# Appendix: Threshold voxel size in multiphoton writing

## A.1 Setting and statement

A train of femtosecond pulses is focused into a negative-tone resist, and the focus is held at rest for an exposure time $t_e$. The voxel is the region that this exposure renders insoluble. The coordinate $z$ runs along the beam axis from the focal plane, and $r$ is the distance from the axis. The light has vacuum wavelength $\lambda_0$, the resist has refractive index $n$, and $k=2\pi n/\lambda_0$. The power $P$ and the intensity $\bar I(r,z)$ are averages over the pulse train, taken inside the resist. Four premises define the problem.

**Premise 1: propagation.** The resist is homogeneous and extends beyond the voxel on all sides. Its index stays constant during the exposure, and the absorbed power is not subtracted from the beam. The field is a scalar proportional to $u\,e^{i(kz-\omega t)}$, with carrier frequency $\omega$ and normalisation $|u|^2=\bar I$. The envelope obeys the paraxial equation

$$2ik\,\frac{\partial u}{\partial z}+\nabla_\perp^2u=0,\qquad \nabla_\perp^2=\frac1r\frac{\partial}{\partial r}\,r\,\frac{\partial}{\partial r}. \tag{1}$$

**Premise 2: focus.** In the focal plane the phase is flat and the intensity is Gaussian, with $1/e^2$ radius $w$:

$$\bar I(r,0)=\frac{2P}{\pi w^2}\,e^{-2r^2/w^2}. \tag{2}$$

The Rayleigh range is defined as $z_R=kw^2/2=\pi nw^2/\lambda_0$. Equation (1) conserves the integral of $|u|^2$ over a transverse plane, so the difference of two solutions of finite power that agree at $z=0$ vanishes in every plane. A trial form that satisfies Eq. (1) and the focal-plane data is therefore the solution.

**Premise 3: pulses.** Every point receives the same time course, apart from a delay and a scale factor. The instantaneous intensity is $\bar I(r,z)\,g(t-z/v)$, where $v$ is the group velocity. During the exposure, which spans a whole number of periods, $g$ has mean 1 and period $1/f$, with $f$ the repetition rate.

**Premise 4: resist.** The fate of a point is decided by the intensity history at that point. The point ends up either soluble or insoluble. Development removes the soluble material and leaves the rest in place with unchanged shape.

The threshold power $P_{\rm th}$ is the power at which the first point becomes insoluble, for the given exposure time and pulse train. With $p=P/P_{\rm th}\ge1$, the result to be derived is

$$D_0=w\sqrt{2\ln p},\qquad L=2z_R\sqrt{p-1}. \tag{3}$$

Here $D_0$ is the full width of the voxel in the focal plane and $L$ is its full length along the axis. For $p\le e$, $D_0$ is also the greatest width. For $p>e$ the greatest width lies outside the focal plane and equals $w\sqrt{2p/e}$. At given $w$, $z_R$ and $p$, none of these lengths depends on the photon order.

## A.2 Route 1: the level surface of the absorbed dose

The first route finds the complex field, integrates a rate equation at each point, and solves for the surface on which the dose has its threshold value.

### The field

Insert into Eq. (1) the trial form

$$u=C(z)\exp\!\left[\frac{ikr^2}{2q(z)}\right].$$

With a prime for $d/dz$, the two terms of the equation are

$$2ik\,\frac{\partial u}{\partial z}=\left(2ik\,\frac{C'}{C}+\frac{k^2r^2q'}{q^2}\right)u,\qquad \nabla_\perp^2u=\left(\frac{2ik}{q}-\frac{k^2r^2}{q^2}\right)u.$$

Their sum vanishes for all $r$ if $q'=1$ and $C'/C=-1/q$. The flat phase and the profile (2) require $ik/[2q(0)]=-1/w^2$, which gives $q(0)=-iz_R$. Hence $q=z-iz_R$, and $C$ is proportional to $1/q$. With $\zeta=z/z_R$,

$$u=\sqrt{\frac{2P}{\pi w^2}}\;\frac{1}{1+i\zeta}\,\exp\!\left[-\frac{r^2}{w^2(1+i\zeta)}\right].$$

The squared modulus is

$$\bar I(r,z)=\frac{2P}{\pi w^2s}\exp\!\left(-\frac{2r^2}{w^2s}\right),\qquad s=1+\zeta^2. \tag{4}$$

Its integral over any transverse plane is $P$, and its largest value is at $r=z=0$.

### The dose

Let the resist contain an initiator that is consumed irreversibly by the absorption of $N$ photons, where the positive integer $N$ is the photon order. Its concentration $c$ obeys

$$\frac{dc}{dt}=-\beta_N\,(\bar I g)^N c,$$

with a constant coefficient $\beta_N$. After the exposure the converted fraction is $X=1-e^{-Q}$, where the dimensionless dose is

$$Q(r,z)=\beta_N\,G_N\,t_e\,\bar I(r,z)^N \tag{5}$$

and $G_N$ is the mean of $g^N$ over one period. By Premise 3, $G_N$ is the same at all points.

For Gaussian pulses with full width $\tau$ at half maximum, each pulse has the form $g=g_0\exp(-4\ln2\;t^2/\tau^2)$ about its centre. Take $f\tau\ll1$ and integrate each pulse separately over all $t$. The condition that $g$ have mean 1 fixes $g_0$, and the same Gaussian integral gives $G_N$:

$$g_0=\frac{2}{f\tau}\sqrt{\frac{\ln2}{\pi}},\qquad G_N=\frac{g_0^{\,N-1}}{\sqrt N}. \tag{6}$$

Let the resist become insoluble where $X$ reaches a fixed value $X_{\rm th}$ between 0 and 1. Since $X$ increases with $Q$, this is the condition $Q\ge Q_{\rm th}=-\ln(1-X_{\rm th})$. It is first met at the centre of the focus, where $\bar I=2P/(\pi w^2)$, so that

$$P_{\rm th}=\frac{\pi w^2}{2}\left(\frac{Q_{\rm th}}{\beta_NG_Nt_e}\right)^{1/N}. \tag{7}$$

### The level surface

Dividing Eq. (5) by $Q_{\rm th}$ and using Eqs. (4) and (7) removes the kinetic constants:

$$\frac{Q}{Q_{\rm th}}=\left[\frac{p}{s}\exp\!\left(-\frac{2r^2}{w^2s}\right)\right]^N. \tag{8}$$

The $N$th power of a positive number is at least 1 when the number itself is at least 1, and conversely. The photon order thus drops out of the threshold condition. Setting the bracket equal to 1 and taking the logarithm gives the radius $r_b$ of the boundary in each plane:

$$r_b^2=\frac{w^2}{2}\,s\ln\frac ps,\qquad 1\le s\le p. \tag{9}$$

In the focal plane $s=1$, and $D_0=2r_b=w\sqrt{2\ln p}$. The boundary closes on the axis at $s=p$, that is, at $z=\pm z_R\sqrt{p-1}$. The distance between these two points is $L=2z_R\sqrt{p-1}$. This establishes Eq. (3).

### Greatest width and volume

The derivative of Eq. (9) is

$$\frac{d\,r_b^2}{ds}=\frac{w^2}{2}\left(\ln\frac ps-1\right).$$

For $p\le e$ it is negative at all $s>1$, so the voxel is widest in the focal plane. For $p>e$ it is positive at $s=1$ and changes sign at $s=p/e$. The voxel then has a waist in the focal plane and two equal bulges at $z=\pm z_R\sqrt{p/e-1}$. The greatest width is

$$D_{\max}=\begin{cases}w\sqrt{2\ln p}, & 1\le p\le e,\\ w\sqrt{2p/e}, & p>e,\end{cases} \tag{10}$$

and the two branches meet at the value $\sqrt2\,w$.

The volume is the sum of discs of area $\pi r_b^2$. With $\xi=\sqrt{p-1}$,

$$V=\pi w^2z_R\int_0^\xi(1+\zeta^2)\ln\frac{p}{1+\zeta^2}\,d\zeta=\pi w^2z_R\int_0^\xi\left(\zeta+\frac{\zeta^3}{3}\right)\frac{2\zeta}{1+\zeta^2}\,d\zeta.$$

The second form follows by parts; the boundary term vanishes because the logarithm is zero at $\zeta=\xi$. Polynomial division turns the last integrand into $\tfrac23[\zeta^2+2-2/(1+\zeta^2)]$, whence

$$V=\pi w^2z_R\left[\frac29\,\xi^3+\frac43\,(\xi-\arctan\xi)\right]. \tag{11}$$

## A.3 Route 2: power transport along flux lines

The second route uses neither the field solution nor the rate equation of Route 1. It follows the power along the lines on which it flows, finds the insoluble segment of each line, and assembles the voxel from these segments.

### A threshold intensity from an ordering argument

By Premise 3, the histories at two points differ, apart from a delay, in the scale factor $\bar I$ alone. By Premise 4, the fate of a point is then a function of $\bar I$ for the given exposure time and pulse train.

Assume that this function is ordered: if some value of $\bar I$ makes the resist insoluble, so does every larger value. Assume also that sufficiently weak light leaves the resist soluble and that some finite intensity does not. The values that make the resist insoluble then form a half-line with a positive lower end $\bar I_{\rm th}$. The end point is counted as insoluble, so the voxel is the region $\bar I\ge\bar I_{\rm th}$. No photon order has been introduced.

### Flux lines

Write $u=Ae^{i\varphi}$ with real $A>0$ and real $\varphi$, and define the slope $\theta=k^{-1}\partial\varphi/\partial r$. The imaginary part of Eq. (1), after removal of the factor $e^{i\varphi}$ and multiplication by $A/k$, is a continuity equation:

$$\frac{\partial\bar I}{\partial z}+\frac1r\frac{\partial}{\partial r}\left(r\,\bar I\,\theta\right)=0. \tag{12}$$

The real part is $2k\,\partial\varphi/\partial z+k^2\theta^2=\nabla_\perp^2A/A$. Its radial derivative gives

$$\frac{\partial\theta}{\partial z}+\theta\,\frac{\partial\theta}{\partial r}=\frac{1}{2k^2}\frac{\partial}{\partial r}\frac{\nabla_\perp^2A}{A}. \tag{13}$$

A flux line is a curve $r(z)$ with $dr/dz=\theta$. By Eq. (12), the power inside the radius $r(z)$ changes at the rate $2\pi r\bar I\,(dr/dz-\theta)$, which is zero on such a line. The power flowing between two flux lines is therefore the same in every plane. The left side of Eq. (13) is $d^2r/dz^2$ along a line, so that equation determines how the lines bend.

Label each line by its radius $\rho$ in the focal plane, and try a common dilation,

$$r=\rho\,b(z),\qquad b(0)=1,\qquad b'(0)=0.$$

The last condition expresses the flat phase. The annulus between two neighbouring lines grows in area by the factor $b^2$ and carries a fixed power, so

$$\bar I(\rho b,z)=\frac{\bar I(\rho,0)}{b^2}. \tag{14}$$

With Eq. (2), the amplitude in any plane is then proportional to $\exp[-r^2/(w^2b^2)]$, and

$$\frac{\nabla_\perp^2A}{A}=\frac{4r^2}{w^4b^4}-\frac{4}{w^2b^2}.$$

Equation (13) becomes $\rho\,b''=4\rho/(k^2w^4b^3)$. The label $\rho$ cancels, so one function $b$ serves for all lines, as the trial form requires:

$$b''=\frac{1}{z_R^2\,b^3}.$$

Multiplication by $2b'$ and one integration give $z_R^2\,b'^2=1-1/b^2$. Since $b''>0$ and $b'(0)=0$, the dilation increases with distance on either side of the focal plane. The distance at which it reaches a value $b$ is

$$|z|=z_R\int_1^b\frac{x\,dx}{\sqrt{x^2-1}}=z_R\sqrt{b^2-1}. \tag{15}$$

### The insoluble segment of a line

Relabel each line by the power $\Pi$ that flows outside it. From Eq. (2),

$$\Pi=\int_\rho^\infty\bar I(x,0)\,2\pi x\,dx=P\,e^{-2\rho^2/w^2}.$$

This label falls from $P$ on the axis to zero far from it. The focal-plane intensity on the line is $2\Pi/(\pi w^2)$, and Eq. (14) gives the intensity along the whole line:

$$\bar I=\frac{2\Pi}{\pi w^2b^2}. \tag{16}$$

Each line thus carries the same intensity as the axis of a beam of total power $\Pi$. The largest intensity belongs to $\Pi=P$ and $b=1$, which identifies the threshold power as $P_{\rm th}=\pi w^2\bar I_{\rm th}/2$.

The condition $\bar I\ge\bar I_{\rm th}$ now reads $b^2\le\Pi/P_{\rm th}$. A line with $\Pi<P_{\rm th}$ misses the voxel. A line with $\Pi\ge P_{\rm th}$ lies inside it along one segment, centred on the focal plane. By Eq. (15), the axial extent of that segment is

$$\ell(\Pi)=2z_R\sqrt{\frac{\Pi}{P_{\rm th}}-1}. \tag{17}$$

### Assembling the voxel

The longest segment is the one on the axis, and it gives the length:

$$L=\ell(P)=2z_R\sqrt{P/P_{\rm th}-1}.$$

The width follows from adding areas. The lines that meet the voxel have labels between $P_{\rm th}$ and $P$, so the power $P-P_{\rm th}$ passes through its focal section. A tube of lines carrying the power $d\Pi$ occupies the focal-plane area $dS=d\Pi/\bar I=(\pi w^2/2)\,d\Pi/\Pi$. The focal section is a disc, and its area is

$$\frac{\pi D_0^2}{4}=\frac{\pi w^2}{2}\int_{P_{\rm th}}^{P}\frac{d\Pi}{\Pi}=\frac{\pi w^2}{2}\ln\frac{P}{P_{\rm th}}.$$

Hence $D_0=w\sqrt{2\ln p}$, and Eq. (3) is established a second time.

The ends of the segments make up the surface of the voxel. On the line $\rho$ they lie at $b^2=\Pi/P_{\rm th}$, and so at a radius given by

$$r^2=\rho^2b^2=p\,\rho^2e^{-2\rho^2/w^2},\qquad 0\le\rho\le D_0/2.$$

The function on the right increases up to $\rho=w/\sqrt2$ and decreases beyond it. For $p\le e$ the allowed range ends at or before this point, and the greatest width is $D_0$. For $p>e$ the range contains it, and the largest squared radius is $pw^2/(2e)$. This reproduces Eq. (10) and shows that the bulges lie on the same flux lines, $\rho=w/\sqrt2$, at every power above $eP_{\rm th}$.

For the volume, put $\sigma=\sqrt{\Pi/P_{\rm th}-1}$. A tube has the cross-section $b^2\,dS$, with $b^2=1+z^2/z_R^2$ by Eq. (15), and its insoluble part extends over $|z|\le\sigma z_R$. That part has the volume $2z_R(\sigma+\sigma^3/3)\,dS$. Since $d\Pi/\Pi=2\sigma\,d\sigma/(1+\sigma^2)$, the sum over tubes is

$$V=\pi w^2z_R\int_0^\xi\left(\sigma+\frac{\sigma^3}{3}\right)\frac{2\sigma}{1+\sigma^2}\,d\sigma.$$

This is the integral that the sum over discs gave after integration by parts, and its value is Eq. (11).

## A.4 Values for a model acrylate resist

Consider writing at 780 nm with Gaussian pulses of duration 100 fs, a repetition rate of 80 MHz and an exposure time of 1 ms. The model acrylate resist has an assumed index of 1.5 and an assumed threshold power of 10 mW at an assumed focal radius of 0.6 µm. All the values that follow belong to this model.

The Rayleigh range is 2.17 µm. By Eq. (6), the peak intensity at threshold, $2g_0P_{\rm th}/(\pi w^2)$, is 2.08 × 10¹¹ W/cm². Equations (3), (10) and (11) give the following dimensions.

| $P$ (mW) | $p$ | $D_0$ (µm) | $D_{\max}$ (µm) | $L$ (µm) | $V$ (µm³) |
|---|---|---|---|---|---|
| 11 | 1.1 | 0.262 | 0.262 | 1.38 | 0.0499 |
| 20 | 2.0 | 0.706 | 0.706 | 4.35 | 1.25 |
| 40 | 4.0 | 0.999 | 1.03 | 7.53 | 5.09 |
| 80 | 8.0 | 1.22 | 1.46 | 11.5 | 14.8 |

The bulges appear above $eP_{\rm th}$, which is 27.2 mW, so $D_{\max}$ exceeds $D_0$ in the last two rows. The aspect ratio follows from Eq. (3):

$$\frac{L}{D_0}=\frac{\sqrt2\,z_R}{w}\sqrt{\frac{p-1}{\ln p}}.$$

Because $\ln p<p-1$ for $p>1$, it exceeds $\sqrt2\,z_R/w$, and it tends to that value as $p\to1$. For the model this lower limit is 5.13.

The voxel is widest in the focal plane at 20 mW, flattens there at $eP_{\rm th}$, which is 27.2 mW, and bulges away from that plane at 40 mW and 80 mW. The curves show the boundary radius $r_b$ of Eq. (9) for $w$ = 0.6 µm, $z_R$ = 2.17 µm and $P_{\rm th}$ = 10 mW, with the radial scale stretched relative to the axial one. Each starts at $D_0/2$ and reaches the axis at $z=L/2$; the half of the voxel at negative $z$ is the mirror image.

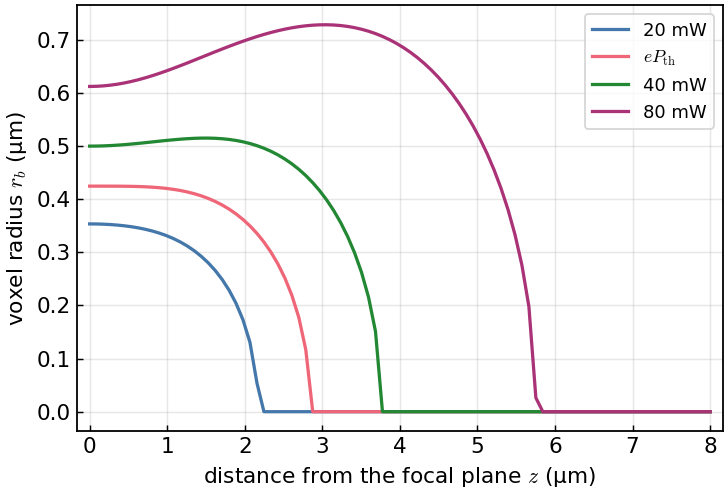

## A.5 What each route assumes

**Both routes** rest on Premises 1 to 4, which set the range of validity of Eq. (3). Once the threshold is referred to the centre of the focus, the width $D_0$ follows from the focal-plane profile (2) without further use of the propagation law. The length, the bulges and the volume also need Eq. (1), and with it a scalar paraxial beam in a uniform medium that neither depletes nor distorts it. Premise 3 lets the single number $\bar I$ stand for a whole intensity history. Premise 4 makes the response local and sharp, and equates the exposed shape with the developed one. Since these premises are shared, the agreement of the routes checks the two calculations and leaves the premises as assumptions.

**Route 1** adds a kinetic model: a single photon order $N$, a constant coefficient $\beta_N$, no recovery of the initiator between pulses, and a fixed converted fraction at threshold. The Gaussian pulse shape enters Eq. (6) and cancels from Eq. (8). In return for these assumptions the route gives the threshold power itself. By Eqs. (6) and (7),

$$P_{\rm th}\propto w^2\,(f\tau)^{1-1/N}\,t_e^{-1/N}.$$

**Route 2** replaces the kinetic model by the assumption that the response is ordered and has a finite, positive threshold. Its optical step needs a field without zeros, so that the phase and the flux lines are defined; the Gaussian amplitude meets this condition. The kinetics of Route 1 are a special case of an ordered response. So is a mixture of orders with the dose $Q=t_e\sum_N\beta_NG_N\bar I^N$ and positive coefficients, because this dose increases steadily from zero with $\bar I$. Equation (3) therefore holds for such a mixture, to which no single order can be assigned. The route takes $P_{\rm th}$ as a parameter and does not determine how it depends on the exposure time or the pulse train.

**Independence of the photon order** refers in both routes to a comparison at equal $w$, $z_R$ and $P/P_{\rm th}$. At equal ratio of dose to threshold dose the order does enter. Let $\eta=Q(0,0)/Q_{\rm th}$. Equation (8) gives $\eta=p^N$, so that within Route 1

$$D_0=w\sqrt{\frac{2\ln\eta}{N}},\qquad L=2z_R\sqrt{\eta^{1/N}-1}.$$

Take two versions of the model resist, with $N=2$ and $N=3$, that share the threshold of Section A.4. Hold the power at that threshold and lengthen the exposure by a factor of 4, which is then the value of $\eta$. For $N=2$ the voxel has a focal-plane width of 0.706 µm and a length of 4.35 µm. For $N=3$ it is smaller, with a width of 0.577 µm and a length of 3.33 µm. Both voxels obey the relation obtained by eliminating $p$ from Eq. (3),

$$L=2z_R\sqrt{\exp\!\left(\frac{D_0^2}{2w^2}\right)-1}.$$

For a given focus, two voxels of equal focal-plane width therefore have equal length, whatever the photon order and whatever combination of power and exposure time produced them.